\section*{Dislocation multiplication in a spike anneal}

A model 200 mm silicon wafer is heated linearly from $T_0$ to a peak $T_p$ of 1000 $^\circ$C (1273.15 K) and cooled linearly back to $T_0$. The rates $b_u$ (heating) and $b_d$ (cooling) are positive magnitudes. With negligible back stress, the dislocation density $N$ obeys
\begin{equation}
\frac{dN}{dt}=KBN\tau^{m+1}e^{-U/kT}.
\label{rate}
\end{equation}
Here $\tau$ is the magnitude of the resolved shear stress, $T$ the absolute temperature and $k$ Boltzmann's constant. The stress comes from temperature differences created by the ramp, so it is zero at zero rate.

The assumed parameters are $m=1$, $U=$ 2.2 eV, $K=$ 3 × 10⁻⁴ m/N and $B=$ 0.003 m/(Pa s). A reference spike with $b_u=b_d=b_r=$ 50 K/s has an assumed stress $\tau_r=$ 10 MPa on both legs. The new spike has $b_u=$ 100 K/s and $b_d=$ 50 K/s.

\subsection*{Wrong attempt: stress kept fixed}

The attempt carries the reference stress over to the new spike:
\begin{equation}
\tau_u=\tau_d=\tau_r\quad\mbox{(wrong)}.
\label{fault}
\end{equation}
Since $dt=|dT|/b$ on each leg, integrating Eq.~(\ref{rate}) gives
\begin{equation}
\ln\frac{N}{N_0}=KB\tau_r^{m+1}J\left(\frac1{b_u}+\frac1{b_d}\right),
\quad J=\int_{T_0}^{T_p}e^{-U/kT}\,dT.
\label{wrong}
\end{equation}
With $x=U/kT_p$ and $T=T_p/(1+y/x)$,
\begin{equation}
J=\frac{kT_p^2}{U}e^{-x}\int_0^{x(T_p/T_0-1)}\frac{e^{-y}\,dy}{(1+y/x)^2}
\simeq\frac{kT_p^2}{U}e^{-U/kT_p}.
\label{J}
\end{equation}
The last step is the leading order for $kT_p\ll U$ at fixed $T_p/T_0>1$, where the $y$ integral tends to 1. Here $x=$ 20.1. The logarithm appears to fall from 0.447 for the reference spike to 0.335 for the new one, so faster heating seems to reduce multiplication.

\subsection*{Symptom and faulty line}

Let both rates tend to zero. Equation~(\ref{wrong}) diverges as $1/b$, because it still assigns the stress $\tau_r$ to a wafer that is not being ramped. By premise that wafer has $\tau=0$, and Eq.~(\ref{rate}) gives $dN/dt=0$. The faulty line is Eq.~(\ref{fault}); the integral $J$ is sound.

\subsection*{Mended derivation}

Assume that the temperature difference across the wafer is proportional to the ramp rate, takes its new value at once at the peak, and produces a proportional elastic stress. Then
\begin{equation}
\tau_u=\tau_r\frac{b_u}{b_r},\qquad \tau_d=\tau_r\frac{b_d}{b_r}.
\end{equation}
Integrating each leg with its own stress gives
\begin{equation}
\ln\frac{N}{N_0}=KBJ\left(\frac{\tau_u^{m+1}}{b_u}+\frac{\tau_d^{m+1}}{b_d}\right)
=KB\tau_r^{m+1}J\,\frac{b_u^m+b_d^m}{b_r^{m+1}}.
\label{right}
\end{equation}
For $m>0$ this vanishes as both rates tend to zero, which removes the symptom. Each leg now contributes in proportion to $b^m$ instead of $1/b$.

\subsection*{Size of the error}

With $J$ from Eq.~(\ref{J}) at leading order, the model gives:

\begin{center}
\begin{tabular}{lcc}
Spike & $\ln(N/N_0)$ & $N/N_0$\\
\hline
Reference & 0.447 & 1.56\\
New, fixed stress (wrong) & 0.335 & 1.40\\
New, mended & 0.670 & 1.96
\end{tabular}
\end{center}

For $m=1$, dividing Eq.~(\ref{right}) by Eq.~(\ref{wrong}) gives
\begin{equation}
\frac{\ln(N/N_0)_{\rm mended}}{\ln(N/N_0)_{\rm wrong}}=\frac{b_ub_d}{b_r^2},
\end{equation}
which equals 2 here. The factor $J$ cancels, so this ratio does not depend on the leading-order approximation. The wrong attempt predicts 0.750 times the reference logarithm, whereas the mended result is 1.50 times it: in this model, faster heating increases multiplication.

The logarithm $\ln(N/N_0)$ is plotted against the heating rate $b_u$ for both derivations, with the cooling rate held at $b_d=$ 50 K/s, the peak at 1000 $^\circ$C and the reference stress at $\tau_r=$ 10 MPa. The two curves cross at the reference spike, where the fixed stress is the correct one. Towards faster heating the wrong curve falls while the mended one rises linearly.

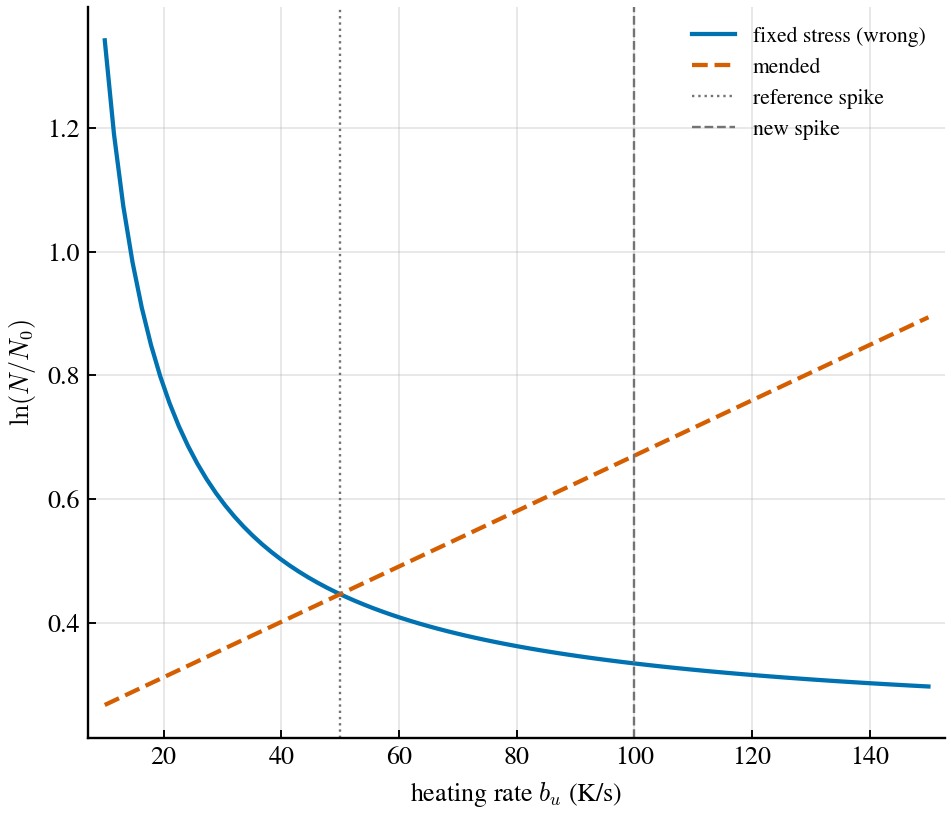

